# Chlorine from SnCl₄ and the growth rate of GeSn

**What is counted.** $G_0$ is the gross Ge deposition rate, including atoms later etched away. $G$ is the net rate of Ge plus Sn. Both are in atoms per area and time. $x$ is the Sn fraction of the film. Premises: steady growth, no loss of incorporated Sn, chlorine from incorporated Sn alone, and enough hydrogen to form the HCl.

**Where the 2 comes from.** Each Sn brings four Cl. A fraction $\phi$ of them leaves as GeCl₂, two per Ge, so each Sn costs $4\phi/2=2\phi$ Ge atoms. HCl costs none. With $G_{\rm Sn}=xG$,

$$(1-x)G=G_0-2\phi xG\quad\Rightarrow\quad G=\frac{G_0}{1-(1-2\phi)x}.$$

**Dimensions.** $G$ and $G_0$ share a dimension, while $x$ and $\phi$ have none. Hence $G/G_0$ is a function of $x$ and $\phi$, and $G\propto G_0$ at fixed $x,\phi$: there is no crossover in $G_0$.

**Penalty relative to what?** Added Sn atoms raise $G$; etched Ge atoms lower it. The two cancel at $\phi=1/2$, and $G<G_0$ requires $\phi>1/2$. To isolate etching, compare with $\phi=0$ at the same $G_0$ and $x$:

$$P=\frac{G(\phi)}{G(0)}=\frac1{1+\kappa},\qquad \kappa=\frac{2\phi x}{1-x}.$$

Here $\kappa$ is Ge removed per Ge retained.

**Small and large $\kappa$.**

$$P=1-\kappa+\frac{\kappa^2}{1+\kappa},\qquad P\simeq\frac1\kappa-\frac1{\kappa^2}\quad(\kappa\gg1).$$

The leading forms $1$ and $1/\kappa$ meet at $\kappa=1$, where half the gross Ge is lost. This is $x=1/(1+2\phi)$, or $\phi=(1-x)/(2x)$. Since $\phi\le1$, the crossover needs $x\ge1/3$.

**Each parameter at its ends.** To first order,

| Limit | $G/G_0$ |
|---|---|
| $x\to0$ | $1+(1-2\phi)x$ |
| $x\to1$, $\phi>0$ | $\dfrac1{2\phi}-\dfrac{(1-2\phi)(1-x)}{4\phi^2}$ |
| $\phi\to0$, $x<1$ | $\dfrac1{1-x}-\dfrac{2\phi x}{(1-x)^2}$ |
| $\phi\to1$ | $\dfrac1{1+x}+\dfrac{2(1-\phi)x}{(1+x)^2}$ |

Near the corner $x\to1$, $\phi\to0$, $\kappa$ decides which row applies. There $G/G_0$ diverges in either order of the limits, but the limits of $P$ do not commute: $P\to0$ if $x\to1$ is taken first, and $P\to1$ if $\phi\to0$ is taken first.

**Fixed film or fixed supply?** If $r=G_{\rm Sn}/G_0$ is held instead of $x$, then

$$\frac G{G_0}=1+(1-2\phi)r,\qquad x=\frac r{1+(1-2\phi)r}.$$

Etching now lowers $G$ and raises $x$ together. Net Ge deposition stops at $r=1/(2\phi)$.

**Numbers for Ge₂H₆ and SnCl₄ at 300 °C.** Temperature is absent from the balance; it acts through $G_0$, $x$ and $\phi$. Take $x=$ 0.12, an assumed $G_0=$ 10¹⁵ cm⁻² s⁻¹, and, between the limiting cases, an assumed $\phi=$ 0.25. The model gives:

| $\phi$ | $G/G_0$ | $P$ | $G$ (cm⁻² s⁻¹) |
|---|---|---|---|
| 0 | 1.14 | 1 | 1.14 × 10¹⁵ |
| 0.25 | 1.06 | 0.936 | 1.06 × 10¹⁵ |
| 1/2 | 1 | 0.880 | 1.00 × 10¹⁵ |
| 1 | 0.893 | 0.786 | 8.93 × 10¹⁴ |

At $\phi=1$, $\kappa=$ 0.273. Reaching $\kappa=1$ at this composition would take $\phi=$ 3.67, above its bound of 1, so the film stays on the small-$\kappa$ side for every allowed $\phi$.

The plot below shows $P$ against $x$ for $\phi=$ 0.25, 1/2 and 1, each held fixed along its curve. The horizontal line $P=1/2$ marks the crossover $\kappa=1$, which moves to smaller $x$ as $\phi$ grows but only as far as $x=1/3$. At the film's composition, $x=$ 0.12, all three curves lie well above that line.

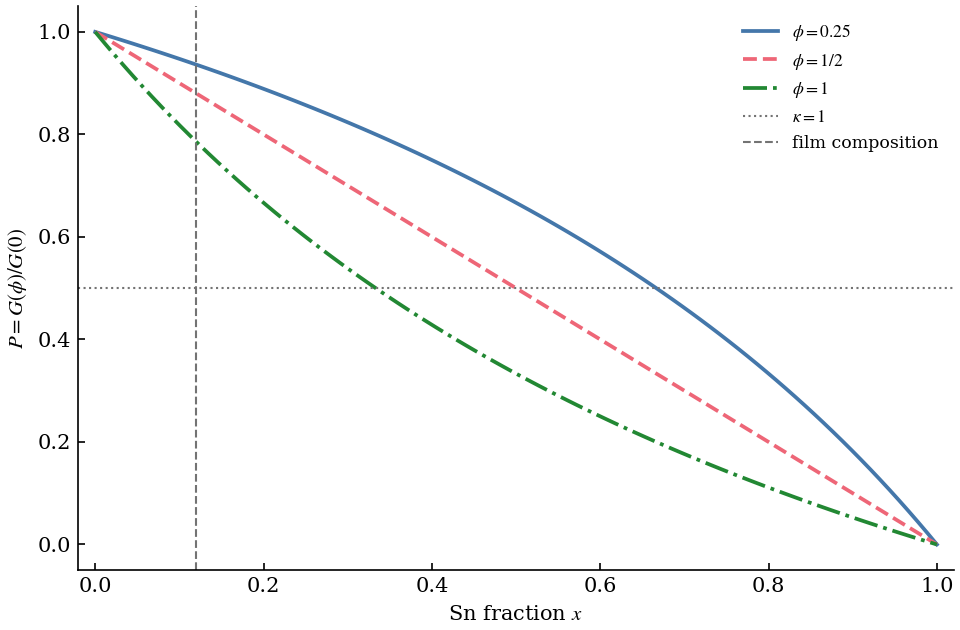

